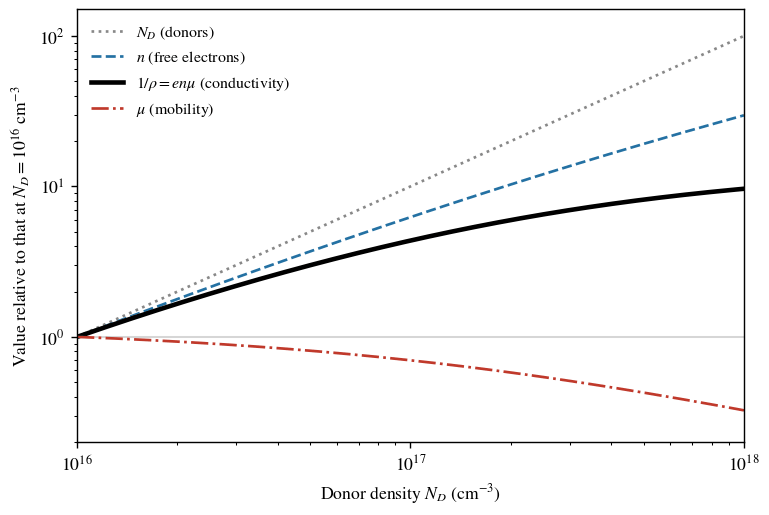

Two instruments look at the same wafer. Mass spectrometry counts donor atoms: the dotted line. A four-point probe measures conductivity: the black curve. How do we get from one to the other?

Come with me to the right edge. The donors have increased a hundredfold. Read off where the black curve ends, and work out the factor that has gone missing.

On this logarithmic axis, a vertical distance is a factor. So put two fingers on the dotted and dashed ends, then move them to the dashed and black ends. Almost the same gap! Each loss therefore takes about the square root of your missing factor: roughly three.

The upper gap is electrons that stay home. Extra electrons raise the Fermi level, so a larger share of donors keeps theirs. The lower gap is mobility; you'll find it again as the red curve's drop below the grey line.

This is a model at 250 K, without acceptors, using donor levels like those of nitrogen in 4H silicon carbide and an empirical mobility law. It leaves out screening, which loosens the electrons at heavy doping, so the true upper gap would be somewhat smaller at this edge.

Now, which curve would a Hall measurement add, and how would it let you separate the two losses?

A run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
